\section*{Curvilinear contribution to the Fermi coupling constant of linear XY$_2$}

A potential that is quadratic in the bond lengths and the bond angle is not quadratic in the Cartesian displacements of the nuclei. In a linear symmetric molecule Y--X--Y this difference contributes to the cubic constant $\phi_{122}$, which couples the symmetric stretching fundamental to the first overtone of the bend. The contribution is fixed by the harmonic force field, the bond length and the masses.

\subsection*{Premises and conventions}

\textbf{P1. Nuclei.} The nuclei are point masses, $m_X$ for X and $m$ for each Y. They move on one Born--Oppenheimer surface $V$ that does not depend on the masses. The surface has its minimum, $V=0$, at the linear configuration with both bond lengths equal to $r$. The total mass, a reduced mass and the equilibrium rotational constant, expressed as a wavenumber, are
\begin{equation}
M=m_X+2m,\qquad \mu=\frac{2m\,m_X}{M},\qquad B=\frac{\hbar}{4\pi c\,(2mr^2)} .
\label{eq:defs}
\end{equation}

\textbf{P2. Force field.} The curvilinear internal coordinates are the bond extensions $u_1=r_1-r$ and $u_2=r_2-r$ and the angle $\theta$, in radians, by which the bond angle falls short of $\pi$. The surface is smooth and is unchanged by rotations and by exchange of the Y nuclei. Bending by $\theta$ and by $-\theta$ gives configurations related by a half turn about the molecular axis, so $V$ is even in $\theta$. Its Taylor expansion through third order is therefore
\begin{equation}
\begin{split}
V={}&\tfrac12 f_r\,(u_1^2+u_2^2)+f_{rr}\,u_1u_2+\tfrac12 f_a\,\theta^2\\
&+\tfrac16 f_{rrr}\,(u_1^3+u_2^3)+\tfrac12 f_{rrr'}\,u_1u_2(u_1+u_2)
+\tfrac12 f_{raa}\,(u_1+u_2)\,\theta^2 .
\end{split}
\label{eq:field}
\end{equation}
Each $f$ is a partial derivative of $V$ at equilibrium; in particular $f_{rr}=\partial^2V/\partial u_1\partial u_2$, $f_a=\partial^2V/\partial\theta^2$ and $f_{raa}=\partial^3V/\partial u_1\partial\theta^2$. The angle is not scaled by a length, so $f_a$ is an energy and $f_{raa}$ is an energy per length. We take $f_r>|f_{rr}|$ and $f_a>0$. The field is called purely quadratic when the second line of \eqref{eq:field} is absent.

\textbf{P3. Rectilinear coordinates.} The $z$ axis of the molecule-fixed frame is parallel to the Y--Y line. The Y--Y distance is $2(r+x)$, so $x$ is the symmetric extension of each bond measured along the axis. Relative to the midpoint of the Y--Y line, X is displaced by $s$ along the axis and by the vector $\mathbf d=(d_a,d_b)$, of length $d$, perpendicular to it. The symbol $O_n$ stands for terms of degree $n$ and higher in the displacements.

\textbf{P4. Hamiltonian.} The vibrational Hamiltonian is the kinetic energy of the nuclei in this frame plus the potential, both taken through third order. Rotational and Coriolis terms are not part of the model. The normal modes are numbered 1 (symmetric stretch), $2a$ and $2b$ (degenerate bend) and 3 (antisymmetric stretch). Their harmonic angular frequencies are $\omega_k$ and their harmonic wavenumbers are $\tilde\nu_k=\omega_k/2\pi c$. The dimensionless rectilinear normal coordinates $q_k$ and the cubic constants are defined by
\begin{equation}
\frac{V}{hc}=\frac12\sum_k\tilde\nu_k\,q_k^2+\frac16\sum_{i,j,k}\phi_{ijk}\,q_iq_jq_k+O_4 ,
\label{eq:phidef}
\end{equation}
with unrestricted sums and $\phi_{ijk}$ symmetric in its indexes. We write $\phi_{122}$ for $\phi_{1,2a,2a}=\phi_{1,2b,2b}$. The coordinate $q_1$ is positive for extended bonds; the opposite choice reverses the sign of $\phi_{122}$.

\subsection*{Statement}

Under P1--P4 the following results hold.

(a) The part of the cubic potential that couples stretching to bending is $C\,x\,d^2$, with
\begin{equation}
C=\underbrace{\frac{f_r+f_{rr}}{r}-\frac{4f_a}{r^3}}_{C^{\mathrm{curv}}}+\frac{4f_{raa}}{r^2} .
\label{eq:C}
\end{equation}

(b) The Fermi coupling constant is
\begin{equation}
\phi_{122}=K\left(\Lambda-1+\frac{r f_{raa}}{f_a}\right),
\label{eq:phi}
\end{equation}
where
\begin{equation}
K=2\tilde\nu_2\sqrt{\frac{2B}{\tilde\nu_1}},\qquad
\Lambda=\frac{(f_r+f_{rr})\,r^2}{4f_a}=\frac{M}{2m_X}\,\frac{\tilde\nu_1^2}{\tilde\nu_2^2} .
\label{eq:KL}
\end{equation}

(c) A purely quadratic field gives the curvilinear contribution
\begin{equation}
\phi_{122}^{\mathrm{curv}}=K(\Lambda-1).
\label{eq:phicurv}
\end{equation}
It is nonzero unless $(f_r+f_{rr})r^2=4f_a$. It is positive whenever $\omega_1\ge\sqrt2\,\omega_2$, a range that includes the resonance $\omega_1=2\omega_2$.

(d) The matrix element between the stretching fundamental and the bending overtone of zero vibrational angular momentum, as a wavenumber and with the phases of \eqref{eq:states}, is
\begin{equation}
W=\frac{\phi_{122}}{2\sqrt2}.
\label{eq:W}
\end{equation}

\subsection*{Proof}

\paragraph{Step 1. Positions and kinetic energy.}
Let $\mathbf e$ be the unit vector along $z$ and put $\mathbf w=\mathbf d+s\,\mathbf e$. With the centre of mass at the origin, the positions that satisfy P3 are
\begin{equation}
\mathbf R_{Y1}=-(r+x)\,\mathbf e-\frac{m_X}{M}\mathbf w,\qquad
\mathbf R_{Y2}=(r+x)\,\mathbf e-\frac{m_X}{M}\mathbf w,\qquad
\mathbf R_X=\frac{2m}{M}\mathbf w .
\label{eq:pos}
\end{equation}
The Cartesian displacements are linear in $x$, $s$, $d_a$ and $d_b$, which is the meaning of the word rectilinear. The displacements of the two Y nuclei differ by $2x\,\mathbf e$, and the equilibrium position of X is the origin. The mass-weighted sum of the cross products of equilibrium positions and displacements is thus $mr\,\mathbf e\times2x\,\mathbf e=0$, so the frame satisfies the Eckart condition.

In the kinetic energy the cross terms between $\dot x$ and $\dot{\mathbf w}$ cancel between the two Y nuclei. The coefficient of $\tfrac12\dot{\mathbf w}^2$ is $(2m\,m_X^2+4m^2m_X)/M^2=\mu$. Hence
\begin{equation}
T=m\,\dot x^2+\tfrac12\mu\,\bigl(\dot s^2+\dot d_a^2+\dot d_b^2\bigr).
\label{eq:T}
\end{equation}
The coefficients are constants, so in these coordinates the whole cubic part of the Hamiltonian lies in the potential.

\paragraph{Step 2. Internal coordinates in terms of rectilinear ones.}
By \eqref{eq:pos}, the two bonds have axial projections $r+x+s$ and $r+x-s$, both positive near equilibrium, and the common transverse projection $d$. The angle $\theta$ is the exterior angle at X of the triangle YXY, so it equals the sum of the interior angles at the Y nuclei. Therefore
\begin{equation}
r_{1,2}=\sqrt{(r+x\pm s)^2+d^2},\qquad
\theta=\arctan\frac{d}{r+x+s}+\arctan\frac{d}{r+x-s}.
\label{eq:geom}
\end{equation}
For $a=r+x\pm s$ we use $\sqrt{a^2+d^2}=a+d^2/2a+O_4$, $\arctan(d/a)=d/a+O_3$ and $1/a=1/r-(x\pm s)/r^2+O_2$. The terms in $sd$ cancel between the two arctangents, and
\begin{equation}
u_{1,2}=x\pm s+\frac{d^2}{2r}+O_3,\qquad
\theta=\frac{2d}{r}-\frac{2xd}{r^2}+O_3 .
\label{eq:expand}
\end{equation}
The two second-order terms express two geometric facts. A transverse displacement of X at fixed Y--Y distance lengthens both bonds by $d^2/2r$. An axial extension at fixed $d$ reduces the bending angle by the fraction $x/r$.

Second order in \eqref{eq:expand} suffices. Every term of \eqref{eq:field} has at least two factors that vanish at equilibrium, so an $O_3$ correction to one factor changes $V$ by $O_4$. For the same reason, quartic and higher terms added to \eqref{eq:field} leave the cubic potential unchanged.

\paragraph{Step 3. The potential through third order.}
From \eqref{eq:expand}, the three quadratic forms in \eqref{eq:field} are
\begin{equation}
\begin{aligned}
u_1^2+u_2^2&=2x^2+2s^2+\frac{2xd^2}{r}+O_4,\\
u_1u_2&=x^2-s^2+\frac{xd^2}{r}+O_4,\\
\theta^2&=\frac{4d^2}{r^2}-\frac{8xd^2}{r^3}+O_4 .
\end{aligned}
\label{eq:quad}
\end{equation}
In the three cubic forms the linear parts of \eqref{eq:expand} are enough:
\begin{equation}
\begin{aligned}
u_1^3+u_2^3&=2x^3+6xs^2+O_4,\\
u_1u_2(u_1+u_2)&=2x^3-2xs^2+O_4,\\
(u_1+u_2)\,\theta^2&=\frac{8xd^2}{r^2}+O_4 .
\end{aligned}
\label{eq:cub}
\end{equation}
Inserting \eqref{eq:quad} and \eqref{eq:cub} in \eqref{eq:field} and sorting by degree gives $V=V_2+V_3+O_4$, with
\begin{equation}
V_2=(f_r+f_{rr})\,x^2+(f_r-f_{rr})\,s^2+\frac{2f_a}{r^2}\,d^2
\label{eq:V2}
\end{equation}
and
\begin{equation}
\begin{split}
V_3={}&\left[\frac{f_r+f_{rr}}{r}-\frac{4f_a}{r^3}+\frac{4f_{raa}}{r^2}\right]x\,d^2\\
&+\left(\tfrac13f_{rrr}+f_{rrr'}\right)x^3+(f_{rrr}-f_{rrr'})\,x\,s^2 .
\end{split}
\label{eq:V3}
\end{equation}
The second line does not contain $d$, and the bracket in the first line is $C$. This proves (a). The first term of the bracket comes from the bond lengthening in \eqref{eq:expand}, the second from the reduction of the angle, and the third from the cubic part of the curvilinear field. For a purely quadratic field the entire cubic potential is $C^{\mathrm{curv}}x\,d^2$.

\paragraph{Step 4. Normal coordinates.}
Both \eqref{eq:T} and \eqref{eq:V2} are sums of squares. The coordinates $x$, $d_a$, $d_b$ and $s$ are therefore normal coordinates up to scale, with effective masses $2m$, $\mu$, $\mu$ and $\mu$. Dividing each second derivative of $V_2$ by the corresponding mass gives
\begin{equation}
\omega_1^2=\frac{f_r+f_{rr}}{m},\qquad
\omega_2^2=\frac{4f_a}{\mu r^2},\qquad
\omega_3^2=\frac{2(f_r-f_{rr})}{\mu}.
\label{eq:omega}
\end{equation}
Each quadratic term takes the form $\tfrac12\hbar\omega_kq_k^2$ required by \eqref{eq:phidef} if we set $x=\ell_1q_1$, $d_a=\ell_2q_{2a}$, $d_b=\ell_2q_{2b}$ and $s=\ell_3q_3$, where
\begin{equation}
\ell_1=\sqrt{\frac{\hbar}{2m\omega_1}},\qquad
\ell_2=\sqrt{\frac{\hbar}{\mu\omega_2}},\qquad
\ell_3=\sqrt{\frac{\hbar}{\mu\omega_3}} .
\label{eq:ell}
\end{equation}
With $\rho^2=q_{2a}^2+q_{2b}^2$ the coupling term becomes $C\ell_1\ell_2^2\,q_1\rho^2$. In the unrestricted sum of \eqref{eq:phidef} the index set $(1,2a,2a)$ occurs in three orders, and so does $(1,2b,2b)$. The same term there reads $\tfrac12hc\,\phi_{122}\,q_1\rho^2$. Comparison gives
\begin{equation}
\phi_{122}=\frac{2C\,\ell_1\ell_2^2}{hc}.
\label{eq:phiC}
\end{equation}

To express this through spectroscopic constants, take the factor $4f_a/r^3=\mu\omega_2^2/r$ out of \eqref{eq:C}:
\begin{equation}
C=\frac{\mu\omega_2^2}{r}\left(\Lambda-1+\frac{rf_{raa}}{f_a}\right),\qquad
\Lambda=\frac{(f_r+f_{rr})r^2}{4f_a}=\frac{m\omega_1^2}{\mu\omega_2^2}.
\label{eq:Cfac}
\end{equation}
Since $m/\mu=M/2m_X$, this is the $\Lambda$ of \eqref{eq:KL}. From \eqref{eq:defs} and \eqref{eq:ell} we have $\ell_1^2/r^2=\hbar/(2mr^2\omega_1)=2B/\tilde\nu_1$ and $\mu\omega_2^2\ell_2^2=\hbar\omega_2=hc\,\tilde\nu_2$. The factor that multiplies the parenthesis in $\phi_{122}$ is then
\begin{equation}
2\,\frac{\ell_1}{r}\,\frac{\mu\omega_2^2\ell_2^2}{hc}=2\tilde\nu_2\sqrt{\frac{2B}{\tilde\nu_1}}=K,
\label{eq:Kproof}
\end{equation}
which proves (b).

\paragraph{Step 5. Sign of the curvilinear part.}
Setting $f_{raa}=0$ in \eqref{eq:phi} gives \eqref{eq:phicurv}. Because $K>0$, this contribution vanishes when $\Lambda=1$ and otherwise has the sign of $\Lambda-1$. Now $2m-\mu=4m^2/M>0$, so \eqref{eq:Cfac} implies $\Lambda>\omega_1^2/2\omega_2^2$. Thus $\Lambda>1$ whenever $\omega_1\ge\sqrt2\,\omega_2$, which proves (c). At the resonance $\omega_1=2\omega_2$ we have $\Lambda=2M/m_X$ and $K=2\sqrt{B\tilde\nu_2}$, so that
\begin{equation}
\phi_{122}^{\mathrm{curv}}=2\sqrt{B\tilde\nu_2}\,\left(1+\frac{4m}{m_X}\right)\qquad(\omega_1=2\omega_2).
\label{eq:res}
\end{equation}
The two geometric terms therefore cannot cancel in a resonant molecule, whatever its masses.

\paragraph{Step 6. The matrix element.}
Label the harmonic states $|v_1\,v_2^{\,l}\,v_3\rangle$, where $l$ is the vibrational angular momentum quantum number. The normalised stretching functions $\chi_{v_1}$ and the normalised bending functions $\psi_{v_2}$ with $l=0$ are
\begin{equation}
\begin{aligned}
\chi_0&=\pi^{-1/4}e^{-q_1^2/2}, &\qquad \chi_1&=\sqrt2\,q_1\chi_0,\\
\psi_0&=\pi^{-1/2}e^{-\rho^2/2}, &\qquad \psi_2&=(\rho^2-1)\,\psi_0 .
\end{aligned}
\label{eq:states}
\end{equation}
The stretching integral is $\langle\chi_1|q_1|\chi_0\rangle=1/\sqrt2$. With the area element $2\pi\rho\,d\rho$ and $t=\rho^2$, the bending integral is
\begin{equation}
\langle\psi_0|\rho^2|\psi_2\rangle=\int_0^\infty t\,(t-1)\,e^{-t}\,dt=2-1=1 .
\label{eq:bendint}
\end{equation}
The terms in $x^3$ and $xs^2$ of \eqref{eq:V3} do not act on the bending coordinates, and they drop out because $\psi_0$ and $\psi_2$ are orthogonal. Hence
\begin{equation}
W=\frac{\langle1\,0^0\,0|V_3|0\,2^0\,0\rangle}{hc}
=\frac{C\,\ell_1\ell_2^2}{\sqrt2\,hc}=\frac{\phi_{122}}{2\sqrt2},
\label{eq:Wproof}
\end{equation}
which proves (d). The overtone components with $l=\pm2$ are not coupled to the fundamental, since $V_3$ is unchanged by rotation about the axis and so conserves $l$.

\subsection*{Consequences}

\paragraph{Mass dependence.}
Inserting \eqref{eq:omega} and \eqref{eq:ell} in \eqref{eq:phiC} gives
\begin{equation}
\phi_{122}=\frac{C\,r}{2\pi c}\sqrt{\frac{\hbar}{2\mu f_a}}\;\bigl[m\,(f_r+f_{rr})\bigr]^{-1/4}.
\label{eq:mass}
\end{equation}
By P1, $C$ is the same for all symmetric isotopologues. Both parts of $\phi_{122}$ thus scale as $m^{-1/4}\mu^{-1/2}$, and their ratio is unchanged by symmetric isotopic substitution.

\paragraph{The Fermi dyad and the constant $f_{raa}$.}
As a further premise, restrict the Hamiltonian to the two states $|1\,0^0\,0\rangle$ and $|0\,2^0\,0\rangle$. Every term of $V_3$ is odd in $q_1$, so its diagonal elements vanish. Measured from the harmonic zero-point level, the matrix has diagonal elements $\tilde\nu_1$ and $2\tilde\nu_2$ and off-diagonal element $W$. Its eigenvalues are
\begin{equation}
\tilde\nu_\pm=\frac{\tilde\nu_1+2\tilde\nu_2}{2}\pm\frac S2,\qquad
S=\sqrt{\Delta^2+4W^2},\qquad \Delta=\tilde\nu_1-2\tilde\nu_2 .
\label{eq:dyad}
\end{equation}
The weight of $|1\,0^0\,0\rangle$ in the upper state is $\tfrac12(1+\Delta/S)$. By \eqref{eq:W} the splitting determines $\phi_{122}^2=2(S^2-\Delta^2)$ and leaves the sign open. Solving \eqref{eq:phi} for the cubic force constant gives two values,
\begin{equation}
f_{raa}=\frac{f_a}{r}\left[\pm\frac{\sqrt{2(S^2-\Delta^2)}}{K}-(\Lambda-1)\right].
\label{eq:invert}
\end{equation}
The term $\Lambda-1$ is the curvilinear contribution, which has to be subtracted before a splitting is converted into $f_{raa}$.

\paragraph{The same coupling in curvilinear coordinates.}
Take as coordinates $u=(u_1+u_2)/2$, $\sigma=(u_1-u_2)/2$ and the vector $\mathbf y$ of length $r\theta/2$ along $\mathbf d$. Inverting \eqref{eq:expand} gives
\begin{equation}
x=u-\frac{y^2}{2r}+O_3,\qquad s=\sigma+O_3,\qquad
\mathbf d=\Bigl(1+\frac ur\Bigr)\mathbf y+O_3 .
\label{eq:inverse}
\end{equation}
The harmonic Hamiltonian $H_0$ keeps its form, and the stretch--bend term of the potential \eqref{eq:field} is now $4f_{raa}\,uy^2/r^2$. The kinetic energy \eqref{eq:T}, however, acquires the cubic part
\begin{equation}
T_3=\frac{\mu-2m}{r}\,\dot u\;\mathbf y\!\cdot\!\dot{\mathbf y}+\frac{\mu}{r}\,u\,\dot{\mathbf y}^2 .
\label{eq:T3}
\end{equation}
The Hamiltonian contains the inverse of the mass matrix, and a first-order change of a matrix enters its inverse with the opposite sign. The cubic kinetic term of the Hamiltonian is therefore $-T_3$, with $\dot u$ and $\dot{\mathbf y}$ standing for the momenta divided by $2m$ and by $\mu$. We quantise it with the product $\mathbf y\cdot\dot{\mathbf y}$ symmetrised, and use the functions \eqref{eq:states} in the new coordinates.

The relations $\dot u=(i/\hbar)[H_0,u]$ and $\mathbf y\cdot\dot{\mathbf y}=(i/2\hbar)[H_0,y^2]$, together with the absence of off-diagonal elements of $\tfrac12\mu(\dot{\mathbf y}^2+\omega_2^2y^2)$, give
\begin{equation}
\begin{aligned}
\langle\chi_1|\dot u|\chi_0\rangle&=i\omega_1\langle\chi_1|u|\chi_0\rangle,\\
\langle\psi_0|\mathbf y\!\cdot\!\dot{\mathbf y}|\psi_2\rangle&=-i\omega_2\langle\psi_0|y^2|\psi_2\rangle,\\
\langle\psi_0|\dot{\mathbf y}^2|\psi_2\rangle&=-\omega_2^2\langle\psi_0|y^2|\psi_2\rangle .
\end{aligned}
\label{eq:vel}
\end{equation}
The coupling element is then $W'=C'\ell_1\ell_2^2/(\sqrt2\,hc)$, with
\begin{equation}
C'=\frac{(2m-\mu)\,\omega_1\omega_2+\mu\omega_2^2}{r}+\frac{4f_{raa}}{r^2}.
\label{eq:Cprime}
\end{equation}
Since $C^{\mathrm{curv}}=(m\omega_1^2-\mu\omega_2^2)/r$ by \eqref{eq:omega}, the difference factorises:
\begin{equation}
C-C'=\frac{(\omega_1-2\omega_2)(m\omega_1+\mu\omega_2)}{r}.
\label{eq:diff}
\end{equation}
At resonance the two descriptions give the same matrix element. The curvilinear contribution is a potential coupling in rectilinear coordinates and a kinetic coupling in curvilinear ones. Away from resonance the elements, which refer to different basis states, differ by a term proportional to $\Delta$.

\subsection*{Numerical illustration: a model of $^{13}$CO$_2$}

The given masses are $m_X=13.003$~amu for $^{13}$C and $m=15.995$~amu for $^{16}$O, so that $\mu=9.245$~amu. The bond length and force constants are assumed parameters of a model: $r=1.15$~\AA, $f_r=100$~eV/\AA$^2$, $f_{rr}=8$~eV/\AA$^2$, $f_a=5$~eV and $f_{raa}=-8$~eV/\AA. All the results below belong to this model. The constants $f_{rrr}$ and $f_{rrr'}$ do not enter them.

Equations \eqref{eq:defs} and \eqref{eq:omega} give $B=0.398$~cm$^{-1}$, $\tilde\nu_1=1355.0$~cm$^{-1}$ and $\tilde\nu_2=666.9$~cm$^{-1}$, with the detuning $\Delta=21.1$~cm$^{-1}$. The oscillator lengths \eqref{eq:ell} are $\ell_1=0.0279$~\AA{} and $\ell_2=0.0739$~\AA. From \eqref{eq:KL}, $K=32.35$~cm$^{-1}$ and $\Lambda=7.141$. Equations \eqref{eq:C}, \eqref{eq:phi} and \eqref{eq:W} then yield the following contributions.

\begin{center}
\begin{tabular}{lrrr}
\hline
Contribution & $C$ (eV/\AA$^3$) & $\phi_{122}$ (cm$^{-1}$) & $W$ (cm$^{-1}$)\\
\hline
Bond lengthening & $93.9$ & $231.0$ & $81.7$\\
Angle reduction & $-13.2$ & $-32.3$ & $-11.4$\\
Curvilinear sum & $80.8$ & $198.7$ & $70.2$\\
Term in $f_{raa}$ & $-24.2$ & $-59.5$ & $-21.0$\\
Total & $56.6$ & $139.1$ & $49.2$\\
\hline
\end{tabular}
\end{center}

The curvilinear part is larger in magnitude than the term in $f_{raa}$ and opposite to it in sign; it is 1.43 times the total. In curvilinear coordinates, \eqref{eq:Cprime} gives $W'=47.6$~cm$^{-1}$, the difference from $W$ being that fixed by \eqref{eq:diff}.

With the full field, the two-state levels \eqref{eq:dyad} lie at $1294.1$ and $1394.8$~cm$^{-1}$. They are split by $S=100.6$~cm$^{-1}$, and the stretching fundamental has the weight 0.605 in the upper state. Given this splitting, \eqref{eq:invert} returns the assumed $f_{raa}$ with the upper sign and $-45.4$~eV/\AA{} with the lower sign. With $f_{raa}$ set to zero, the purely quadratic field splits the dyad by $142.1$~cm$^{-1}$, against the separation of $21.1$~cm$^{-1}$ between the uncoupled levels.

The minimum of the splitting, $S=\Delta$, lies at $f_{raa}=-26.7$~eV/\AA, where the term in $f_{raa}$ cancels the curvilinear contribution; with that contribution omitted it would lie at zero. The figure shows $S$ against $f_{raa}$ for both cases, with the masses, the bond length and the harmonic force field held at the model values. The full curve reaches $100.6$~cm$^{-1}$ at the two solutions of \eqref{eq:invert}, and omitting the curvilinear part would raise each of them by $26.7$~eV/\AA.

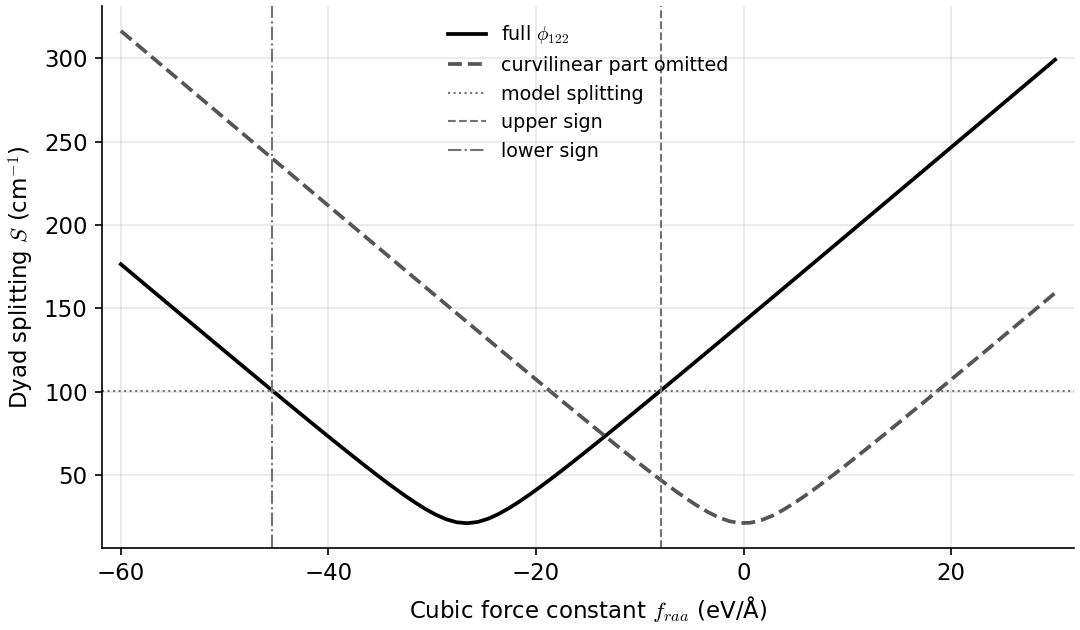

